# The long-wavelength assumption in electric-quadrupole rovibrational rates

## The rate and its premises

A homonuclear diatomic molecule in a $^1\Sigma_g^+$ electronic state decays from the level $v'J'$ to the level $v''J''$ by electric-quadrupole (E2) emission at the rate

$$A_0=\frac{\alpha^5\omega^5}{15}\,|\langle\Theta\rangle|^2 f. \tag{1}$$

All formulas are in atomic units. The speed of light is $1/\alpha$, with $\alpha$ the fine-structure constant, and a photon of angular frequency $\omega$ has the wavenumber $k=\alpha\omega$. With $\omega$ and $\Theta$ in atomic units, the prefactor $\alpha^5/15$ corresponds to 5.70 × 10⁴ s⁻¹.

The quadrupole moment follows Buckingham's convention, $\Theta(R)=\tfrac12\sum_a e_a(3z_a^2-r_a^2)$. The sum runs over all charges $e_a$ and is averaged over the electrons at the internuclear distance $R$, with $z$ along the bond and the origin at its midpoint. Angle brackets denote a radial transition matrix element,

$$\langle g\rangle=\int_0^\infty \chi_{v''J''}(R)\,g(R)\,\chi_{v'J'}(R)\,dR,$$

where each $\chi_{vJ}$ is real, normalised and computed with its own centrifugal potential. The rotational factor $f$ depends on the branch:

| Branch | Upper level | $f$ |
|---|---|---|
| S | $J'=J''+2$ | $\dfrac{3J'(J'-1)}{2(2J'-1)(2J'+1)}$ |
| Q | $J'=J''$ | $\dfrac{J'(J'+1)}{(2J'-1)(2J'+3)}$ |
| O | $J'=J''-2$ | $\dfrac{3(J'+1)(J'+2)}{2(2J'+1)(2J'+3)}$ |

A line is labelled by $J''$, so 1–0 S(1) goes from $v'=1$, $J'=3$ to $v''=0$, $J''=1$ and has $f=9/35$.

Equation (1) rests on four premises.

1. The molecule is isolated and nonrelativistic, and its coupling to the radiation field is treated to first order. Spins take no part in the transition.
2. The centre of mass is held at the origin, so the photon carries the whole level spacing $\omega$.
3. The electrons follow the nuclei adiabatically. The charge density is then fixed by the internuclear vector $\mathbf R=R\,\mathbf n$, and a level has the nuclear wave function $\chi_{vJ}(R)Y_{JM}(\mathbf n)/R$.
4. The wavelength is long: $kr\ll1$ at the distances $r$ that hold the charge, and the rate is kept to lowest order in $kr$.

We keep premises 1 to 3 and carry the expansion of premise 4 one order further. This gives a rate $A=A_0(1+\delta)$ with $\delta$ of order $k^2$, which we evaluate for a model of H₂ on the 1–0 S(1) line.

## Where the assumption enters

Let $\rho(\mathbf r)$ and $\mathbf j(\mathbf r)$ be the matrix elements of the charge and current densities, with the upper state on the right. They oscillate as $e^{-i\omega t}$, so charge conservation reads $\nabla\cdot\mathbf j=i\omega\rho$. Fermi's golden rule gives the rate of emission into a solid angle,

$$\frac{dA}{d\Omega}=\frac{\alpha^3\omega}{2\pi}\sum_{\boldsymbol\epsilon}\left|\boldsymbol\epsilon^*\cdot\int \mathbf j(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r\right|^2, \tag{2}$$

where $\boldsymbol\epsilon$ runs over the two transverse polarisations.

For a localised source, the multipole expansion of the radiation field splits the total rate into electric (E$L$) and magnetic (M$L$) parts of rank $L$. These add without cross terms once directions and polarisations are summed. The E2 part, written with the help of charge conservation and valid for any $k$, is

$$A_{\rm E2}=\frac{k^5}{15}\sum_{m,M''}|Q_m|^2,\qquad Q_m=\frac{5}{k^2}\int C_{2m}^*\left[\rho\,\frac{d}{dr}\big(r\,j_2(kr)\big)+\frac{ik^2}{\omega}\,(\mathbf r\cdot\mathbf j)\,j_2(kr)\right]d^3r. \tag{3}$$

Here $C_{2m}=\sqrt{4\pi/5}\,Y_{2m}$, and $j_2$ is the spherical Bessel function, with the series

$$j_2(x)=\frac{x^2}{15}\left(1-\frac{x^2}{14}+\dots\right).$$

Inserting the series at fixed $\rho$, $\mathbf j$ and $\omega$ gives $Q_m=Q_m^{(0)}+k^2Q_m^{(2)}+O(k^4)$, with

$$Q_m^{(0)}=\int C_{2m}^*\,r^2\rho\,d^3r,\qquad Q_m^{(2)}=\int C_{2m}^*\left[-\frac{5}{42}\,r^4\rho+\frac{i}{3\omega}\,r^2\,\mathbf r\cdot\mathbf j\right]d^3r. \tag{4}$$

**Premise 4 enters as the replacement of $Q_m$ by $Q_m^{(0)}$.** The charge density of a $\Sigma$ state is symmetric about the bond, so $Q_m^{(0)}$ is the matrix element of $\Theta(R)\,C_{2m}^*(\mathbf n)$ between the nuclear wave functions. Its radial factor is $\langle\Theta\rangle$, and its angular factor gives

$$\sum_{m,M''}\big|\langle J''M''|C_{2m}^*|J'M'\rangle\big|^2=(2J''+1)\begin{pmatrix}J'&2&J''\\0&0&0\end{pmatrix}^2=f.$$

With $k=\alpha\omega$, equation (3) becomes equation (1).

## The first correction

Both $Q_m^{(0)}$ and $Q_m^{(2)}$ are matrix elements of tensors of rank 2. By the Wigner–Eckart theorem they depend in the same way on $m$, $M'$ and $M''$, so their ratio is a single quantity with the dimension of an area. The factor $f$ is therefore unchanged, and for $\langle\Theta\rangle\neq0$ the relative correction to the E2 rate is

$$\delta=2k^2\,\mathrm{Re}\,\frac{Q^{(2)}}{Q^{(0)}}. \tag{5}$$

Dropping premise 4 also admits other multipoles. For $J'=3$ and $J''=1$, the triangle rule allows $L=2,3,4$. The two levels have the same parity, which selects E2, M3 and E4. In the power series of $e^{-i\mathbf k\cdot\mathbf r}$, an E$L$ amplitude begins at the power $L-1$ and an M$L$ amplitude at the power $L$. The M3 and E4 amplitudes thus begin two powers of $k$ above the E2 amplitude. Since they do not interfere with it in the total rate, they contribute at relative order $k^4$. Equation (5) is the whole correction of order $k^2$ to the S(1) rate.

## Evaluating the correction in a model

Equation (4) calls for a higher radial moment of the charge and for the radial current. We take both from a model with two assumed parameters, $q$ and $s$.

Each proton carries a rigid spherical electron cloud of charge $-(1-q)$ and root-mean-square radius $s$, with $0<q<1$. The cloud translates with its proton. The remaining electronic charge, $-2q$, forms a fixed spherical cloud at the midpoint and carries no current. A spherical cloud contributes to $\Theta$ as a point charge at its centre would, so

$$\Theta(R)=2q\left(\frac R2\right)^2=\frac{qR^2}{2},$$

whatever the value of $s$. We first set $s=0$ and then restore the size of the clouds.

### Point charges

For $s=0$ the moving charges are two points of charge $q$ at $\pm\mathbf R/2$. Every term in equation (4) then has the angular factor $C_{2m}^*(\mathbf n)$, which we omit. The leading moment is $Q^{(0)}=q\langle R^2\rangle/2$, and the charge term of $Q^{(2)}$ is

$$-\frac{5}{42}\cdot 2q\,\frac{\langle R^4\rangle}{16}=-\frac{5q}{336}\langle R^4\rangle.$$

For the current term, each charge has $r^2=R^2/4$ and $\mathbf r\cdot\dot{\mathbf r}=R\dot R/4$. The two together contribute $qR^3\dot R/8$ to the integral of $r^2\,\mathbf r\cdot\mathbf j$. The current operator orders position and velocity symmetrically, and the symmetrised form of $R^3\dot R$ is

$$-\frac{i}{\mu}\left(R^3\frac{d}{dR}+\frac32R^2\right)=\frac i4\,[T,R^4],\qquad T=-\frac{1}{2\mu}\frac{d^2}{dR^2},$$

where $\mu$ is the reduced mass.

The radial functions are eigenfunctions of $H_J=T+V(R)+J(J+1)/(2\mu R^2)$, with $V$ the bond potential. Define $\Delta=J'(J'+1)-J''(J''+1)$. Then

$$[T,R^4]=H_{J''}R^4-R^4H_{J'}+\frac{\Delta}{2\mu}R^2.$$

Letting each Hamiltonian act on its own eigenfunction gives

$$\big\langle[T,R^4]\big\rangle=-\omega\langle R^4\rangle+\frac{\Delta}{2\mu}\langle R^2\rangle. \tag{6}$$

The current term of $Q^{(2)}$ is therefore

$$\frac{i}{3\omega}\cdot\frac{iq}{32}\big\langle[T,R^4]\big\rangle=\frac{q}{96}\left(\langle R^4\rangle-\frac{\Delta}{2\mu\omega}\langle R^2\rangle\right).$$

Its first part cancels seven tenths of the charge term and leaves $-q\langle R^4\rangle/224$. Equation (5) now gives

$$\delta_{\rm point}=-k^2\left[\frac{\langle R^4\rangle}{56\,\langle R^2\rangle}+\frac{\Delta}{48\,\mu\omega}\right]. \tag{7}$$

The coefficient of the first term can be checked without the multipole expansion. For a 1–0 line with $\Delta=0$ the radial functions are orthogonal. For small vibrations about the equilibrium distance $R_e$, the ratio $\langle R^4\rangle/\langle R^2\rangle$ then tends to the ratio of the derivatives of $R^4$ and $R^2$, which is $2R_e^2$. Equation (7) becomes $-k^2R_e^2/28$. According to equation (2), two opposite axial currents at $\pm R_e/2$ radiate with the pattern $\sin^2\theta\,\sin^2(\tfrac12kR_e\cos\theta)$, where $\theta$ is measured from the axis. Expanding this pattern and integrating over directions gives the same relative correction, $-k^2R_e^2/28$.

### Clouds of finite size

The current of a rigid cloud is the current of a point charge convolved with the normalised profile of the cloud. The convolution multiplies the Fourier transform in equation (2) by a form factor $F(k)$, the average of $\sin(kr)/(kr)$ over the profile. For a profile with a finite fourth moment,

$$F(k)=1-\frac{k^2s^2}{6}+O(k^4).$$

A proton and its cloud therefore radiate as a point charge

$$q_{\rm eff}=1-(1-q)F(k)=q\left[1+\frac{1-q}{6q}\,k^2s^2+O(k^4)\right].$$

This factor does not depend on the direction of emission, so the rate is multiplied by $(q_{\rm eff}/q)^2$. Combining it with equation (7) gives the first correction for the model:

$$\boxed{\;\delta=k^2\left[\frac{(1-q)\,s^2}{3q}-\frac{\langle R^4\rangle}{56\,\langle R^2\rangle}-\frac{\Delta}{48\,\mu\omega}\right]\;} \tag{8}$$

We call the three contributions the cloud, bond-length and rotational terms. The cloud term is positive because the form factor weakens the electronic current, which opposes that of the proton. The rotational term is negative for S lines, zero for Q lines and positive for O lines.

## Size for the 1–0 S(1) line

### Radial matrix elements

We assume the bond potential

$$V(R)=\frac{\mu\omega_0^2}{8}\left(R-\frac{R_e^2}{R}\right)^2,$$

which has its minimum at $R_e$ and the harmonic frequency $\omega_0$. Its $1/R^2$ part merges with the centrifugal potential, and the radial equation becomes that of an isotropic oscillator. With

$$b=\frac{\mu\omega_0}{2},\qquad x=bR^2,\qquad \gamma_J=\sqrt{\left(J+\tfrac12\right)^2+b^2R_e^4},$$

the energies are $E_{vJ}=\omega_0\left[v+\tfrac12\left(\gamma_J+1-bR_e^2\right)\right]$. The two lowest radial functions are

$$\chi_{0J}=\sqrt{\frac{2\sqrt b}{\Gamma(\gamma_J+1)}}\;x^{(2\gamma_J+1)/4}e^{-x/2},\qquad \chi_{1J}=\frac{x-\gamma_J-1}{\sqrt{\gamma_J+1}}\,\chi_{0J}.$$

Put $\sigma=(\gamma_{J'}+\gamma_{J''})/2$ and $d=(\gamma_{J'}-\gamma_{J''})/2$. A 1–0 line then has the frequency $\omega=\omega_0(1+d)$. In the variable $x$, its matrix elements are gamma-function integrals:

$$\langle R^{2n}\rangle=\frac{(n-d)\,\Gamma(\sigma+n+1)}{b^n\sqrt{\Gamma(\gamma_{J''}+1)\,\Gamma(\gamma_{J'}+2)}},\qquad \frac{\langle R^4\rangle}{\langle R^2\rangle}=\frac{(\sigma+2)(2-d)}{b\,(1-d)}. \tag{9}$$

### Numbers

The given inputs are the wavelength, 2.12 µm, and the mass of a hydrogen atom, 1.008 amu, half of which is $\mu$. In atomic units they give $k$ = 1.57 × 10⁻⁴, $\omega$ = 0.0215 and $\mu$ = 919. The S(1) line has $\Delta=10$.

We assume $R_e$ = 1.4 bohr, $q$ = 0.35 and $s$ = 1.5 bohr. The results that follow are those of this model of H₂. The expansion parameters are $kR_e$ = 2.20 × 10⁻⁴ and $ks$ = 2.35 × 10⁻⁴.

Solving $\omega_0(1+d)=\omega$ places the model's line at the given wavelength and yields $\omega_0$ = 0.0188, $d$ = 0.146 and $\sigma$ = 17.1. Equation (9) gives $\langle\Theta\rangle$ = 0.0734 atomic units and $\langle R^4\rangle/\langle R^2\rangle$ = 4.81 bohr². The uncorrected rate from equation (1) is $A_0$ = 3.63 × 10⁻⁷ s⁻¹, and equation (8) gives these contributions:

| Term | Contribution to $\delta/k^2$ (bohr²) | Contribution to $\delta$ |
|---|---|---|
| Cloud | 1.39 | 3.43 × 10⁻⁸ |
| Bond length | −0.0860 | −2.11 × 10⁻⁹ |
| Rotational | −0.0106 | −2.60 × 10⁻¹⁰ |
| Sum | 1.30 | 3.19 × 10⁻⁸ |

**Dropping the long-wavelength assumption raises the model's S(1) rate by the fraction 3.2 × 10⁻⁸**, or by 1.2 × 10⁻¹⁴ s⁻¹. A matrix element $\langle\Theta\rangle$ extracted from the corrected rate with equation (1) would be too large by the fraction $\delta/2$ = 1.6 × 10⁻⁸.

The cloud term is more than ten times the other two together, so the size and sign of $\delta$ depend on the assumed cloud radius. At fixed $q$, $R_e$ and wavelength, $\delta$ increases monotonically with $s$. It starts at −2.4 × 10⁻⁹ for point charges, passes through zero at $s$ = 0.39 bohr and reaches 5.9 × 10⁻⁸ at an assumed upper value of $s$ = 2 bohr. Over this whole interval its magnitude stays below one part in ten million.

The total correction crosses zero where the cloud term, rising as $s^2$, cancels the constant negative sum of the bond-length and rotational terms. The plot shows these two parts of equation (8) and their total against $s$ for the 1–0 S(1) line, with $q$ = 0.35, $R_e$ = 1.4 bohr and the wavelength held at 2.12 µm. At the assumed $s$ = 1.5 bohr, the total lies only slightly below the cloud term alone.

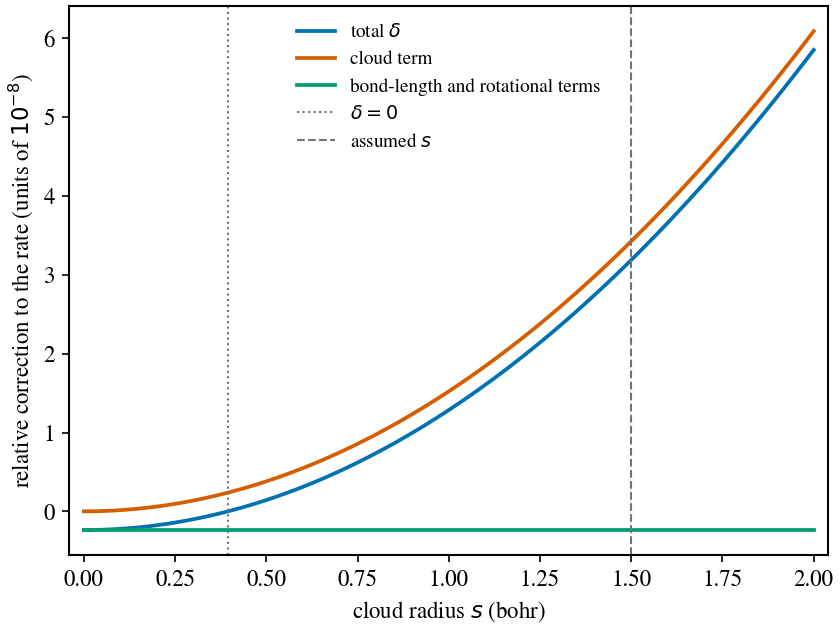

Since $s$ does not enter $\Theta(R)$, all these models share the same quadrupole function and the same $A_0$, while their corrections differ even in sign. The function $\Theta(R)$ and the radial wave functions thus fix the rate (1) but do not fix its first correction.

## Range of validity

Equation (5) holds under premises 1 to 3 for a line with $\langle\Theta\rangle\neq0$, as the first term of an expansion that requires $kr\ll1$ and $|\delta|\ll1$. Equation (8) adds the premise of rigid spherical clouds that translate with the protons. Equation (9) and the numerical values add the assumed bond potential, and the numerical values also rest on the assumed $R_e$, $q$ and $s$.